# Reading a temperature ratio off the frequency plot

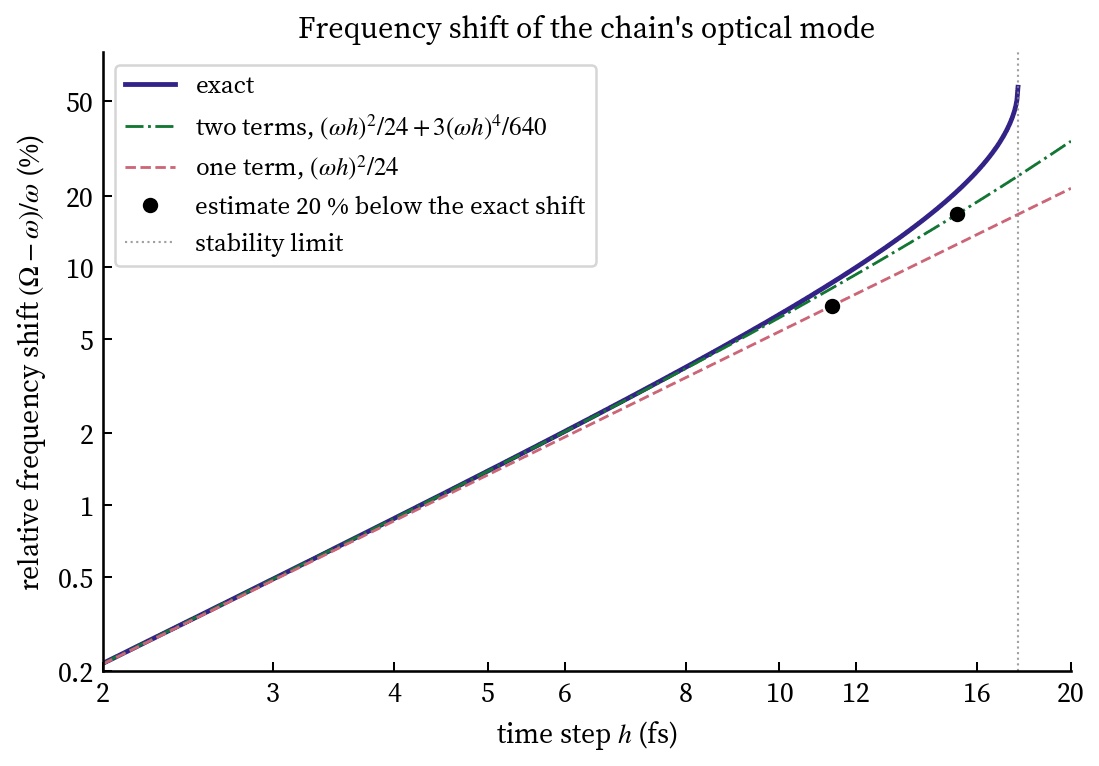

Optical mode of the model diatomic chain, harmonic springs, velocity Verlet. $\omega$ is the true frequency, $\Omega$ the one the sampled trajectory shows, $h$ the step.

The solid curve turns vertical at the stability limit. The dashed line runs straight through, and it crosses the dotted vertical a little below 20 %. Call it 17 %. Is that one sixth?

Possible reason: for a mass-weighted coordinate $q$ and momentum $p$, Verlet conserves

$$p^2+\omega^2\left[1-(\omega h/2)^2\right]q^2 ,$$

so the spring is softened by the fraction $(\omega h/2)^2$. The dashed line is $(\omega h)^2/24$, which is exactly one sixth of that softening. If stability ends when the softened spring constant reaches zero, the crossing has to sit at $100\,\%/6 = 16.7\,\%$. It does, as closely as I can read it.

So the dashed line carries a second quantity, with no truncation error. In the long-time average the two terms of the conserved sum are equal, which gives

$$\frac{T_\mathrm{kin}}{T_\mathrm{conf}} = 1-(\omega h/2)^2 = 1-6\times(\text{dashed line}),$$

where $T_\mathrm{kin}$ is twice the mean kinetic energy from full-step velocities and $T_\mathrm{conf}$ twice the mean potential energy.

Try it at a large step. From the right-hand black dot, go straight down to the dashed line, read the shift and multiply by six. I get a deficit of about three quarters: the kinetic temperature is only about a quarter of the configurational one, in a run that is still stable.

Cross-check without the vertical axis: the softening is also the square of the step divided by the limiting step. With 15.3 and 17.6 fs from the horizontal axis, $(15.3/17.6)^2 = 0.76$. Good.

The solid curve can't replace the dashed one here. Above the same dot it stands at about 21 %, and six times that is 126 %, which would make a mean kinetic energy negative. The series for the frequency goes on beyond its first term; the softening is purely quadratic.

Now backwards, to choose a step. For a deficit of 5 %, the dashed line must be at $5/6 \approx 0.8\,\%$. Follow that height across to the line and down to the time axis. All three curves nearly coincide there, so the mode's frequency is good to better than 1 % while its two temperatures already differ by 5 %.

Note for the next run: this fixes only the ratio. Which of the two temperatures misses the target, and by how much, depends on the preparation and the thermostat.